# Suhl instabilities: when uniform precession breaks up, and at what drive

A uniformly precessing magnet can feed pairs of spin waves with wave vectors $\mathbf k$ and $-\mathbf k$. In the first-order process one quantum of the uniform mode splits into two waves; in the second-order process two quanta turn into two waves:

$$\omega_0=2\omega_k\quad\text{(first order)},\qquad 2\omega_0=2\omega_k\quad\text{(second order)}.$$

## Premises and conventions

- SI units are used. The unit vector $\mathbf m=\mathbf M/M_s$ obeys $\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H$ with $\gamma>0$. Equilibrium is along $z$, and crystal anisotropy is left out.
- $\omega_H=\gamma\mu_0H_0$ and $\omega_M=\gamma\mu_0M_s$, where $H_0$ is the applied static field. The static internal field, in the same frequency units, is $\omega_i$.
- The body is much larger than $1/k$, so the waves are bulk plane waves. Their angle to $z$ is $\theta$, and $\lambda$ is the exchange length. Waves with $\lambda^2k^2\ll\omega_i/\omega_M$ are assumed to fit in the body.
- Amplitudes relax as $e^{-\Gamma t}$, with $\Gamma_0$ for the uniform mode and one common $\Gamma_k$ for all waves considered. Both rates are small compared with the mode frequencies. As fields they read $\Delta H_{0,k}=2\Gamma_{0,k}/(\gamma\mu_0)$.
- Spin-wave amplitudes are infinitesimal, and the uniform amplitude is small.

## 1. Kinematic limits

A plane wave $\delta\mathbf m$ creates the dipolar field $-M_s\hat{\mathbf k}(\hat{\mathbf k}\cdot\delta\mathbf m)$ and the exchange field $-M_s\lambda^2k^2\,\delta\mathbf m$. Let $p$ be the component of $\delta\mathbf m$ along the transverse part of $\mathbf k$, and $q$ the other transverse component, with $(p,q,z)$ right-handed. The linear equations are

$$\dot p=-\Omega q,\qquad \dot q=(\Omega+\omega_M\sin^2\theta)\,p,\qquad \Omega=\omega_i+\omega_M\lambda^2k^2 .$$

Hence

$$\omega_k^2=\Omega(\Omega+\omega_M\sin^2\theta)\ \ge\ \omega_i^2 .$$

The lower edge $\omega_{\min}=\omega_i$ is approached for $\theta\to0$ and $\lambda k\to0$. First-order splitting therefore needs $\omega_0>2\omega_i$.

**Sphere.** Here $\omega_0=\omega_H$ and $\omega_i=\omega_0-\omega_M/3$, so
$$\omega_0>2\left(\omega_0-\tfrac13\omega_M\right)\iff \omega_0<\tfrac23\omega_M .$$

**Thick film magnetized in plane.** Here $\omega_0=\sqrt{\omega_H(\omega_H+\omega_M)}$ and $\omega_i=\omega_H$. Squaring $\omega_0>2\omega_H$ gives
$$\omega_H+\omega_M>4\omega_H\iff \omega_H<\tfrac13\omega_M .$$

## 2. First-order coupling

Let the uniform mode have small transverse components $X,Y$ along the $p$ and $q$ axes. Since $|\mathbf m|=1$, the wave acquires a longitudinal part

$$\delta m_z=-(Xp+Yq).$$

Write $G=\omega_M\sin\theta\cos\theta=\tfrac12\omega_M\sin2\theta$. To first order in $X,Y$, the wave's own field in frequency units is

$$\begin{aligned}
f_p&=-\omega_M(\sin^2\theta+\lambda^2k^2)\,p+G(Xp+Yq),\\
f_q&=-\omega_M\lambda^2k^2\,q .
\end{aligned}$$

In the torque, $f_z$ is multiplied by $X$ or $Y$, so its zeroth-order part $f_z=-Gp$ suffices. The torque equation gives $\dot p=-\omega_iq-Yf_z+f_q$ and $\dot q=\omega_ip-f_p+Xf_z$, that is,

$$\begin{aligned}
\dot p&=-\Omega q+GYp,\\
\dot q&=(\Omega+\omega_M\sin^2\theta)\,p-G(2Xp+Yq).
\end{aligned}$$

The coefficients are real, so $p$ and $q$ may be taken as real amplitudes of a standing wave, which is an equal mixture of $\mathbf k$ and $-\mathbf k$. With $\rho=\Omega/\omega_k$ and $b=p+i\rho q$, these equations combine, after adding relaxation, into

$$\dot b=(i\omega_k-\Gamma_k)b+G(Y-i\rho X)b^*-iG\rho X\,b .$$

Set $b=Be^{i\omega_0t/2}$ and $\omega_k=\omega_0/2$. To leading order in the uniform amplitude, only terms that are constant in this frame act on $B$. The last term oscillates and averages out, leaving

$$\dot B=-\Gamma_kB+GZB^*,$$

where $Z$ is the coefficient of $e^{i\omega_0t}$ in $Y-i\rho X$. The growth rate is $|GZ|-\Gamma_k$.

For the film, let $x$ be the normal and $y$ the in-plane transverse axis. The linear uniform mode is

$$m_x=\varepsilon|a_0|\cos\omega_0t,\quad m_y=|a_0|\sin\omega_0t,\quad \varepsilon=\sqrt{\frac{\omega_H}{\omega_H+\omega_M}} .$$

A sphere has $\varepsilon=1$. If the transverse part of $\mathbf k$ makes an angle $\varphi$ with $x$, projection gives

$$|Z|=\frac{|a_0|}2\sqrt{(1+\rho\varepsilon)^2\cos^2\varphi+(\rho+\varepsilon)^2\sin^2\varphi}.$$

Because $(1+\rho\varepsilon)^2-(\rho+\varepsilon)^2=(1-\rho^2)(1-\varepsilon^2)\ge0$, the choice $\varphi=0$ gives the largest coupling. The threshold is then

$$\boxed{|a_0|_c=\frac{\Gamma_k}{|V|},\qquad |V|=\frac{\omega_M}{4}\,|\sin2\theta|\,(1+\rho\varepsilon)}$$

## 3. The critical pair in the film

Let $\eta=\omega_H/\omega_M<1/3$. The resonance condition is $\Omega(\Omega+\omega_M\sin^2\theta)=\omega_0^2/4$. Since $\Omega\ge\omega_H$, the largest angle $\theta_c$ (taking $\theta\le\pi/2$; $\pi-\theta$ is equivalent) occurs at $\Omega=\omega_H$:

$$\sin^2\theta_c=\frac{1-3\eta}{4},\qquad\text{so}\quad \theta_c<\pi/6 .$$

This angle also maximizes $|V|$. Using $\rho\varepsilon=2\Omega/(\omega_H+\omega_M)$ and, from the resonance condition,

$$\frac{d\Omega}{d\theta}=-\frac{\Omega\,\omega_M\sin2\theta}{2\Omega+\omega_M\sin^2\theta}\ge-\frac{\omega_M}{2}\sin2\theta,$$

one finds

$$\frac{d}{d\theta}\bigl[\sin2\theta\,(1+\rho\varepsilon)\bigr]\ge2\cos2\theta-\sin^22\theta>0\qquad(0\le\theta<\pi/6).$$

At $\theta_c$ we have $\rho\varepsilon=2\eta/(1+\eta)$ and $\sin2\theta_c=\tfrac{\sqrt3}{2}\sqrt{(1-3\eta)(1+\eta)}$. Therefore

$$|V|_{\max}=\frac{\sqrt3}{8}\,\omega_M(1+3\eta)\sqrt{\frac{1-3\eta}{1+\eta}} .$$

## 4. From amplitude to drive field

Apply $h\cos\omega_0t$ along $y$. The damped uniform equations are

$$\begin{aligned}
\dot m_x&=-\Gamma_0m_x-\varepsilon\omega_0m_y+\gamma\mu_0h\cos\omega_0t,\\
\dot m_y&=-\Gamma_0m_y+(\omega_0/\varepsilon)m_x .
\end{aligned}$$

Eliminating $m_x$ gives, to leading order in $\Gamma_0/\omega_0$,

$$|a_0|=\frac{\gamma\mu_0h}{2\varepsilon\Gamma_0}=\frac{h}{\varepsilon\,\Delta H_0}.$$

Setting this equal to $\Gamma_k/|V|_{\max}$ yields the film threshold

$$\boxed{h_c=\frac{4}{\sqrt3}\,\frac{1}{1+3\eta}\sqrt{\frac{\eta}{1-3\eta}}\;\frac{\Delta H_0\,\Delta H_k}{M_s}}$$

It diverges as $\eta\to1/3$, where the critical angle closes to zero and the coupling vanishes.

## 5. Second-order threshold in a sphere

Take $\mathbf k\parallel z$. Then $\sin2\theta=0$ and the first-order coupling vanishes. Let the uniform magnetization $\mathbf m_0$ precess at angle $\psi$ to $z$. The uniform field in frequency units is $\omega_0\hat{\mathbf z}-\tfrac13\omega_M\mathbf m_0$. In the frame rotating with $\mathbf m_0$, the $\omega_0$ term drops out:

$$\delta\dot{\mathbf m}=\kappa\,\mathbf m_0\times\delta\mathbf m+\omega_M\,\delta m_z\,\mathbf m_0\times\hat{\mathbf z},\qquad \kappa=\omega_M\left(\lambda^2k^2-\tfrac13\right).$$

The co-rotating part of a resonant drive is perpendicular to $\mathbf m_0$. Its torque on $\delta\mathbf m$ points along $\mathbf m_0$ and does not change the transverse components; the counter-rotating part averages out.

Let $\xi$ be the component of $\delta\mathbf m$ perpendicular to $\mathbf m_0$ in the plane of $\mathbf m_0$ and $z$, pointing away from $z$, and let $\zeta$ be the component normal to that plane. Then $\delta m_z=-\xi\sin\psi$, and

$$\dot\xi=-\kappa\zeta,\qquad \dot\zeta=(\kappa+\omega_M\sin^2\psi)\,\xi .$$

Solutions grow at the rate $\sqrt{-\kappa(\kappa+\omega_M\sin^2\psi)}$ when the root is real. The maximum, $\tfrac12\omega_M\sin^2\psi$, lies at $\kappa=-\tfrac12\omega_M\sin^2\psi$. For small $\psi$ this means $\lambda^2k^2\approx1/3$, which is the condition $\omega_k=\omega_0$. With relaxation and $|a_0|=\sin\psi$,

$$\boxed{|a_0|_c^2=\frac{\Gamma_k}{|W|},\quad |W|=\frac{\omega_M}{2},\qquad h_c=\Delta H_0\sqrt{\frac{\Delta H_k}{M_s}}}$$

The drive field follows from section 4 with $\varepsilon=1$. Since other directions of $\mathbf k$ were not examined, this is an upper bound on the sphere's second-order threshold. The process needs no condition $\omega_0<\tfrac23\omega_M$.

## 6. Illustration: a permalloy-type film at low bias

Consider a model film with assumed $\mu_0M_s=$ 1 T, $g=$ 2 (so $\gamma=g\mu_B/\hbar$), $\mu_0\Delta H_0=$ 10 mT and $\mu_0\Delta H_k=$ 3 mT. The in-plane bias is $\mu_0H_0=$ 10 mT.

**Premises.** With an assumed thickness of 20 µm and exchange length of 5 nm, a wave with $k=$ 1 µm⁻¹ has $kd=$ 20.0 and $\lambda^2k^2/\eta=$ 0.00250. It is thus short compared with the thickness, while exchange adds little to $\Omega$.

**Kinematics.** The ratio $\eta=$ 0.0100 lies below $1/3$, so splitting is allowed; the limiting bias is 333 mT. The uniform mode at 2.81 GHz feeds waves at 1.41 GHz, with $\theta_c=$ 29.5°.

**Threshold.** The coupling is $|V|_{\max}/\omega_M=$ 0.219, and $\Gamma_k/\omega_M=\Delta H_k/(2M_s)=$ 0.00150. The critical in-plane amplitude is

$|a_0|_c=$ 0.00686 rad, or 0.393°.

The corresponding linearly polarized drive amplitude is

$h_c=$ 5.43 A/m.

Above this drive, the model film's uniform precession is unstable against pairs at half its frequency.

The threshold drive rises with bias and climbs most steeply near the limiting bias of 333 mT, where the coupling vanishes. The curve shows $h_c$ for the model film against $\mu_0H_0$, with $\mu_0M_s=$ 1 T, $\mu_0\Delta H_0=$ 10 mT and $\mu_0\Delta H_k=$ 3 mT held fixed.

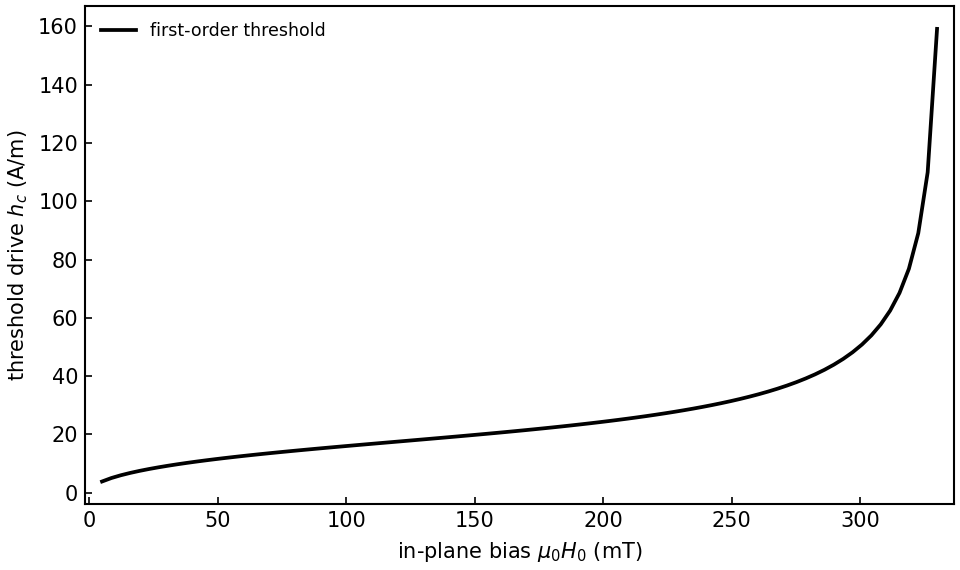

